# Optimum temperature for a fixed-time deuterium passivation anneal

Consider dangling bonds at a Si/SiO₂ interface that are passivated by deuterium in one thermally activated reaction and reopened by another. If the anneal time $t$ is fixed, a cold anneal leaves sites that have not yet reacted, while a hot anneal reopens sites that have. We seek the temperature at which the fewest sites remain unpassivated.

Let $k_p=k_f[\mathrm{D_2}]$ be the passivation rate per site and $k_d$ the dissociation rate, with activation energies $E_p$ and $E_d>E_p$. The general statement is that for $k_d\ll k_p$ the unpassivated fraction is close to

$$u_a=\frac{k_d}{k_p}+e^{-k_pt}, \tag{1}$$

and that at fixed $[\mathrm{D_2}]$ it is least at the temperature where

$$(E_d-E_p)\,\frac{k_d}{k_p}=E_p\,k_pt\,e^{-k_pt}, \tag{2}$$

the root with $k_pt>1$ being meant. The smallest model that contains both reactions is a single site with two states. We solve it in closed form, obtain (1) and (2) from it, and compute how far they lie from its full solution.

## One site, two states

The model rests on five premises.

1. Each site is either an unpassivated dangling bond, Si•, or a passivated bond, Si–D. The sites are identical and independent, so the probability $u$ that one site is unpassivated is also the expected unpassivated fraction of the interface.
2. Passivation, Si• + D₂ → Si–D + D, is first order in the open sites and has the rate $k_p=k_f[\mathrm{D_2}]$. The concentration $[\mathrm{D_2}]$ of molecules in the oxide at the interface is held at one value, independent of time and temperature.
3. Dissociation, Si–D → Si• + D, is first order in the passivated sites and has the rate $k_d$. The atoms released by either reaction leave and do not react with the sites again.
4. All sites are open at the start. The temperature $T$ is constant during the time $t$, and no reaction takes place during heating or cooling.
5. Both rates follow Arrhenius laws with constant prefactors and constant, positive activation energies.

With Boltzmann's constant $k_B$, the last premise reads

$$k_p=A_p\,e^{-E_p/k_BT},\qquad k_d=A_d\,e^{-E_d/k_BT},\qquad A_p=k_{f0}[\mathrm{D_2}], \tag{3}$$

where $k_{f0}$ is the prefactor of $k_f$. The probabilities $u$ and $p=1-u$ of the two states obey

$$\frac{d}{dt}\begin{pmatrix}u\\p\end{pmatrix}=\begin{pmatrix}-k_p&k_d\\k_p&-k_d\end{pmatrix}\begin{pmatrix}u\\p\end{pmatrix}. \tag{4}$$

The matrix has the eigenvalues $0$ and $-(k_p+k_d)$. The first belongs to the steady state, in which $k_pu=k_dp$ and hence $u=k_d/(k_p+k_d)$. The second says that any departure from the steady state decays at the sum of the two rates.

Three dimensionless quantities shorten the notation:

$$x=k_pt,\qquad r=\frac{k_d}{k_p},\qquad s=(k_p+k_d)\,t=x(1+r).$$

Here $x$ is the anneal time in units of the mean waiting time for passivation, and the product $rx$ equals $k_dt$. Adding the decaying part to the steady state, with its amplitude fixed by $u=1$ at the start, gives the full solution

$$u=\frac{r+e^{-s}}{1+r}. \tag{5}$$

## The two-term form and its error

In this notation (1) reads $u_a=r+e^{-x}$. The term $e^{-x}$ is the probability that a site has not been passivated even once during the anneal. The term $r$ is the steady-state fraction $r/(1+r)$ to first order in $r$, and it remains however long the anneal lasts.

Subtracting (5) from (1) gives

$$u_a-u=\frac{r^2}{1+r}+e^{-x}\left(1-\frac{e^{-rx}}{1+r}\right). \tag{6}$$

Both terms are positive, so the two-term form overestimates the open fraction. The inequality $e^{-rx}\ge 1-rx$ limits the bracket to at most $r(1+x)$. The first term is smaller than $r\cdot r(1+x)$. Together these bounds give

$$0<\frac{u_a-u}{u_a}\le r(1+x)=\frac{k_d}{k_p}+k_dt. \tag{7}$$

The relative error of (1) is therefore at most the ratio of the two rates plus the anneal time in units of the lifetime $1/k_d$ of a passivated bond.

## The minimum of the full solution

Temperature enters (5) through $x$ and $r$. From (3), at fixed $t$ and $[\mathrm{D_2}]$,

$$k_BT^2\,\frac{dx}{dT}=E_p\,x,\qquad k_BT^2\,\frac{dr}{dT}=(E_d-E_p)\,r. \tag{8}$$

The partial derivatives of (5) are

$$\frac{\partial u}{\partial x}=-e^{-s},\qquad \frac{\partial u}{\partial r}=\frac{1-(1+s)e^{-s}}{(1+r)^2}.$$

We combine them by the chain rule, write $1/(1+r)^2=x^2/s^2$ and $rx=k_dt$, and take out the positive factor $xe^{-s}$:

$$k_BT^2\,\frac{du}{dT}=x\,e^{-s}\Big[(E_d-E_p)\,k_dt\;\varphi(s)-E_p\Big], \tag{9}$$

where

$$\varphi(s)=\frac{e^s-1-s}{s^2}=\int_0^1(1-z)\,e^{sz}\,dz.$$

The integral shows that $\varphi$ starts from $1/2$ at $s=0$ and increases with $s$. The sign of $du/dT$ is the sign of the square bracket in (9), which leaves two cases.

If $E_d\le E_p$, the bracket is negative at every temperature. A hotter anneal then gives a smaller open fraction, and there is no optimum.

If $E_d>E_p$, the bracket starts from $-E_p$ at low temperature and rises monotonically, because $k_dt$ and $s$ both rise with $T$. It can therefore change sign at most once. Since $\varphi\ge 1/2$, the inequality $(E_d-E_p)A_dt>2E_p$ is enough to ensure that it does. The open fraction then has a single minimum, located by

$$(E_d-E_p)\,k_dt\;\varphi(s)=E_p. \tag{10}$$

No smallness of $k_d/k_p$ was used in deriving (10), so it serves as the reference against which (2) is compared below.

## The minimum of the two-term form

Applying (8) to $u_a=r+e^{-x}$ gives

$$k_BT^2\,\frac{du_a}{dT}=(E_d-E_p)\,r-E_p\,x\,e^{-x}. \tag{11}$$

Setting this to zero is condition (2). Its left side is the rate at which warming raises the steady-state term, and its right side is the rate at which warming removes sites that have not yet reacted.

To solve (2), we use $x$ as the measure of temperature, which is allowed because $x$ rises monotonically with $T$. Eliminating $T$ between the two Arrhenius laws turns $r$ into a power of $x$:

$$r=C\,x^m,\qquad m=\frac{E_d-E_p}{E_p},\qquad C=\frac{A_d}{A_p}\,(A_pt)^{-m}. \tag{12}$$

The two prefactors, the two activation energies and the time thus enter $u_a=Cx^m+e^{-x}$ through two numbers, $m$ and $C$. The slope is

$$\frac{du_a}{dx}=e^{-x}\left(mC\,x^{m-1}e^{x}-1\right).$$

For $x\ge 1$ and $m>0$, the function $x^{m-1}e^x$ rises without bound from the value $e$. If $mC<1/e$, the slope therefore has one zero with $x>1$, where it passes from negative to positive. This minimum, marked by a star, satisfies

$$x_*-(1-m)\ln x_*=-\ln(mC). \tag{13}$$

For $m<1$ the slope has a second zero, below $x=1-m$, because $x^{m-1}$ diverges at small $x$. That zero is a maximum of $u_a$, reached by rising from $u_a=1$ at $x=0$. It has no counterpart in the full solution, which has a single stationary point, and the requirement $k_pt>1$ excludes it.

For $m\ne1$, equation (13) can be rearranged to $we^w=(mC)^{1/(1-m)}/(m-1)$ with $w=x_*/(m-1)$. The Lambert function $W$ is defined as the inverse of $we^w$, so

$$x_*=(m-1)\,W\!\left(\frac{(mC)^{1/(1-m)}}{m-1}\right). \tag{14}$$

For $m>1$, $w$ is positive and the principal branch $W_0$ applies. For $m<1$, $w$ lies below $-1$ and the lower branch $W_{-1}$ applies.

The temperature follows from $x_*=A_pt\,e^{-E_p/k_BT_*}$. The least open fraction follows from (2), written as $e^{-x_*}=mr_*/x_*$ with $r_*=Cx_*^m$:

$$T_*=\frac{E_p}{k_B\ln(A_pt/x_*)},\qquad u_*=r_*\left(1+\frac{m}{x_*}\right). \tag{15}$$

A positive temperature requires $x_*<A_pt$. At the optimum the two terms of (1) have equal and opposite slopes, while their sizes stand in the ratio $r_*/e^{-x_*}=x_*/m$.

### The elementary case

If $E_d=2E_p$, then $m=1$, the logarithm of $x_*$ drops out of (13), and the solution is elementary:

$$C=\frac{A_d}{A_p^2\,t},\qquad x_*=\ln\frac1C,\qquad T_*=\frac{E_p}{k_B\ln\!\big[A_pt/\ln(1/C)\big]},\qquad u_*=C\left(1+\ln\frac1C\right). \tag{16}$$

In this case $u_a=Cx+e^{-x}$ is a straight line plus a decaying exponential, and the minimum lies where the slope of the exponential has fallen in magnitude to $C$.

## Numbers for a model interface under deuterium

We take the following assumed parameters for the deuterium reactions. All numbers below belong to this model interface and are not data for a real oxide.

| Parameter | Assumed value |
|---|---|
| Passivation energy $E_p$ | 1.5 eV |
| Passivation prefactor $k_{f0}$ | 10⁻⁷ cm³/s |
| Dissociation energy $E_d$ | 2.8 eV |
| Dissociation prefactor $A_d$ | 10¹³ s⁻¹ |
| Concentration $[\mathrm{D_2}]$ | 10¹⁸ cm⁻³ |

For an anneal time of 1800 s, the product $A_pt$ is 1.80 × 10¹⁴. Equation (12) gives $m$ = 0.867 and $C$ = 4.42 × 10⁻¹¹, which meets the condition $mC<1/e$. Solving (13) gives $x_*$ = 24.41.

By (15) the optimum temperature is 587.5 K, or 314.3 °C, and the least open fraction is 7.30 × 10⁻¹⁰. The steady-state term is 28.2 times as large as the term of sites that have not yet reacted.

As a check on (2), the rates at this temperature are $k_p$ = 0.0136 s⁻¹ and $k_d$ = 9.56 × 10⁻¹² s⁻¹. The left side of (2) is then 9.16 × 10⁻¹⁰ eV and the right side is 9.16 × 10⁻¹⁰ eV. The bound (7) on the relative error of the two-term form is 1.79 × 10⁻⁸.

If $E_d$ is raised to $2E_p$ with the other parameters unchanged, the elementary formulas (16) apply. They give $C$ = 5.56 × 10⁻¹³, $x_*$ = 28.22, an optimum at 590.4 K and a least open fraction of 1.62 × 10⁻¹¹.

Returning to the tabulated parameters, we can follow the two terms through the optimum. The last column is the full solution (5).

| $T$ (K) | $x=k_pt$ | $e^{-x}$ | $r=k_d/k_p$ | $u$ |
|---|---|---|---|---|
| 560 | 5.70 | 0.00335 | 2.00 × 10⁻¹⁰ | 0.00335 |
| 575 | 12.8 | 2.70 × 10⁻⁶ | 4.03 × 10⁻¹⁰ | 2.70 × 10⁻⁶ |
| 587.5 | 24.4 | 2.50 × 10⁻¹¹ | 7.05 × 10⁻¹⁰ | 7.30 × 10⁻¹⁰ |
| 600 | 45.3 | 2.18 × 10⁻²⁰ | 1.20 × 10⁻⁹ | 1.20 × 10⁻⁹ |
| 620 | 115 | 7.52 × 10⁻⁵¹ | 2.71 × 10⁻⁹ | 2.71 × 10⁻⁹ |

In the two cold rows the term $e^{-x}$ is the larger one, and it is the exponential of an Arrhenius factor. In the two hot rows the term $r$ is the larger one, and it is a single Arrhenius factor with the energy $E_d-E_p$.

Define the process window as the range of temperature in which $u$ stays below $2u_*$. Solving (5) for its two edges gives a window from 3.1 K below the optimum to 17.1 K above it. The hot side is more than four times as wide as the cold side. A set point meant to tolerate equal temperature errors in both directions therefore belongs above $T_*$, at the middle of the window, 594.5 K.

The full solution (5) is compared with the steady-state term $r$ alone in the plot against temperature, for the tabulated parameters and $t$ = 1800 s. Below $T_*$ = 587.5 K the sites that have not yet reacted lift $u$ steeply above $r$, while above $T_*$ the two curves merge and rise slowly together. The line at $2u_*$ therefore cuts $u$ much closer to the optimum on the cold side than on the hot side.

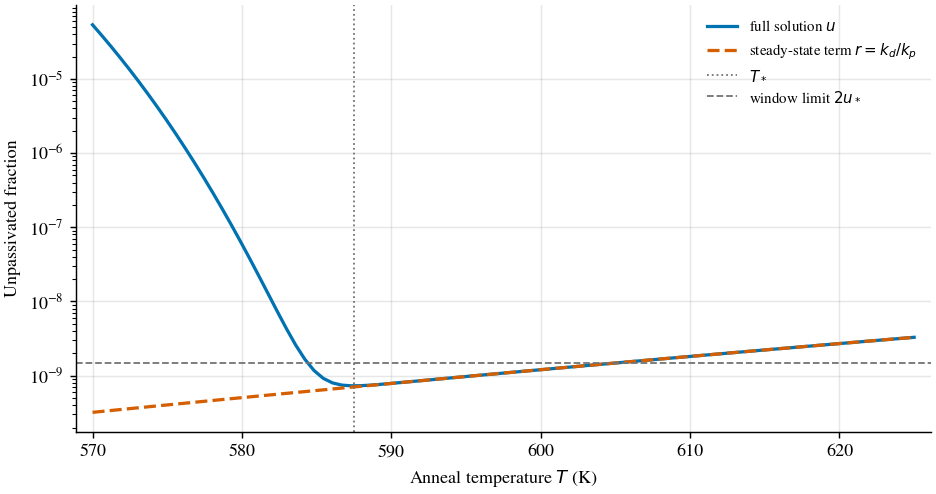

## Comparing the general statement with the full solution

Multiplying (2) by $e^x/x$ and using $r/x=k_dt/x^2$ puts it in the form

$$(E_d-E_p)\,k_dt\;\frac{e^x}{x^2}=E_p.$$

This is the full condition (10) with $\varphi(s)$ replaced by $e^x/x^2$. At a given temperature, the ratio of the left side of (10) to the left side of this equation is

$$\rho=x^2e^{-x}\varphi(s)=\frac{e^{rx}\left[1-(1+s)e^{-s}\right]}{(1+r)^2}. \tag{17}$$

At $T_*$ we have $mr_*=x_*e^{-x_*}$ with $x_*>1$. At fixed $m$, letting $r_*$ tend to zero therefore makes $x_*$ grow without bound, and both $r_*x_*=x_*^2e^{-x_*}/m$ and $(1+s)e^{-s}$ tend to zero. Hence $\rho$ tends to 1 and the bound (7) tends to zero. On this root, the premise $k_d\ll k_p$ thus yields both (1) and (2).

The leading shift of the optimum follows from the same ratio. To first order in $r_*$, the term $(1+s)e^{-s}$ equals $mr_*(1+1/x_*)$, so

$$\ln\rho\simeq r_*\left(x_*-2-m-\frac{m}{x_*}\right).$$

The left side of the rewritten condition (2) is proportional to $x^{m-1}e^x$, whose logarithm has the slope $x+m-1$ with respect to $\ln x$. To restore equality in (10), $\ln x$ must change by $-\ln\rho/(x_*+m-1)$. By (8), a change in $\ln x$ corresponds to a change in temperature $k_BT^2/E_p$ times as large. The minimum of the full solution is therefore displaced from $T_*$ by

$$\delta T\simeq-\Theta\,r_*\,\frac{x_*-2-m-m/x_*}{x_*+m-1},\qquad \Theta=\frac{k_BT_*^2}{E_p}. \tag{18}$$

For the tabulated parameters, $\Theta$ is 19.8 K and (18) gives a shift of −1.2 × 10⁻⁸ K.

To make the difference larger, we lower the concentration to the assumed values 10¹⁶, 10¹⁵, 10¹⁴ and 10¹³ cm⁻³, which raises $C$ in proportion to $[\mathrm{D_2}]^{-(1+m)}$. In the next table, $T_*$, $r_*$ and $u_*$ come from the general statement through (13) and (15). The full shift and the full minimum come from solving (10) numerically, with $k_dt=Cx^{1+m}$ and $s=x+Cx^{1+m}$, and inserting the root in (5).

| Assumed $[\mathrm{D_2}]$ (cm⁻³) | $r_*$ | $T_*$ (K) | Full shift (K) | Shift from (18) (K) | $u_*$ | Full minimum |
|---|---|---|---|---|---|---|
| 10¹⁶ | 2.61 × 10⁻⁶ | 683.6 | −5.76 × 10⁻⁵ | −5.76 × 10⁻⁵ | 2.753 × 10⁻⁶ | 2.753 × 10⁻⁶ |
| 10¹⁵ | 1.45 × 10⁻⁴ | 741.3 | −0.00344 | −0.00344 | 1.562 × 10⁻⁴ | 1.562 × 10⁻⁴ |
| 10¹⁴ | 0.00704 | 803.6 | −0.153 | −0.153 | 0.007901 | 0.007804 |
| 10¹³ | 0.220 | 855.5 | 0.0966 | 2.13 | 0.2922 | 0.2135 |

In the first three rows, (18) reproduces the full shift within 5 percent, and $u_*$ matches the full minimum within 2 percent. In the last row $k_d$ exceeds a fifth of $k_p$. There $u_*$ is too high by more than a quarter, and the first-order formula (18) overstates the shift by more than a factor of two. In all four rows, condition (2) places the optimum within 1 K of the minimum of the full solution.

## Changing the time or the concentration

Because $u_a$ is stationary in temperature at $T_*$, the movement of the optimum does not contribute to the first-order change in $u_*$. At fixed temperature, the derivative of $u_a$ with respect to $\ln t$ is $-xe^{-x}$, which equals $-mr_*$ at the optimum. The derivative with respect to $\ln[\mathrm{D_2}]$ has the further term $-r_*$, because $r$ is inversely proportional to the concentration. Dividing by $u_*$ from (15) gives

$$\frac{d\ln u_*}{d\ln t}=-\frac{m}{1+m/x_*},\qquad \frac{d\ln u_*}{d\ln[\mathrm{D_2}]}=-\frac{1+m}{1+m/x_*}. \tag{19}$$

For the tabulated parameters these slopes are −0.837 and −1.80. Their ratio is $(1+m)/m=E_d/(E_d-E_p)$, so a small relative increase in concentration lowers the minimum more than the same relative increase in time.

For the movement of the optimum, differentiating (13) gives $(x_*+m-1)\,d\ln x_*=-d\ln C$. Differentiating (15) gives $dT_*=-\Theta\,[\,d\ln(A_pt)-d\ln x_*]$. With $C\propto t^{-m}[\mathrm{D_2}]^{-(1+m)}$, these combine to

$$\frac{dT_*}{d\ln t}=-\Theta\,\frac{x_*-1}{x_*+m-1},\qquad \frac{dT_*}{d\ln[\mathrm{D_2}]}=-\Theta\,\frac{x_*-2}{x_*+m-1}. \tag{20}$$

For $x_*>2$ both are negative, so a longer anneal or a higher concentration calls for a lower temperature. In the model the two derivatives are −19.1 K and −18.3 K. Extending the anneal from 1800 s to 18000 s and solving (13) again moves the optimum to 546.5 K and lowers the least open fraction to 1.06 × 10⁻¹⁰.

## Adjusting the rate constants between isotopes

In this model the isotope enters through the two prefactors and the two activation energies, so the same formulas hold for H₂ with its own parameters.

Suppose first that deuterium has the same activation energies as hydrogen, with $A_p$ smaller by a factor $f_p$ and $A_d$ smaller by a factor $f_d$. By (12), the change from hydrogen to deuterium multiplies $C$ by $f_p^{1+m}/f_d$. At fixed $m$, the function $u_a=Cx^m+e^{-x}$ increases with $C$ at every $x$, and so does its minimum. Deuterium therefore reaches a lower minimum in the same time if

$$f_d>f_p^{\,E_d/E_p}, \tag{21}$$

and a higher one if the inequality is reversed. Equal factors $f_p=f_d=f>1$ give a higher minimum. They are equivalent to shortening the anneal by the factor $f$, since (5) depends on the rates through $k_pt$ and $k_dt$.

For numbers, we assume that both hydrogen prefactors exceed the deuterium ones by the square root of the mass ratio. With atomic masses of 2.014 amu and 1.008 amu, this gives $f$ = 1.414. In a second hydrogen set we also lower $E_p$ by an assumed 0.02 eV and $E_d$ by an assumed 0.05 eV, which changes $m$ as well as $C$. The time and the concentration keep their original values.

| Parameter set | $m$ | $C$ | $T_*$ (K) | $u_*$ |
|---|---|---|---|---|
| D₂ | 0.867 | 4.42 × 10⁻¹¹ | 587.5 | 7.30 × 10⁻¹⁰ |
| H₂, prefactors changed | 0.867 | 3.27 × 10⁻¹¹ | 580.9 | 5.46 × 10⁻¹⁰ |
| H₂, prefactors and energies changed | 0.858 | 4.35 × 10⁻¹¹ | 573.0 | 7.00 × 10⁻¹⁰ |

The deuterium optimum lies 6.5 K above that of the first hydrogen set and 14.5 K above that of the second. Both hydrogen optima fall below the cold edge of the deuterium process window. By (5), a deuterium anneal run at the optimum of the second hydrogen set leaves an open fraction of 9.70 × 10⁻⁶, which is 1.3 × 10⁴ times the value reached at the temperature that solves (2) with the deuterium rates.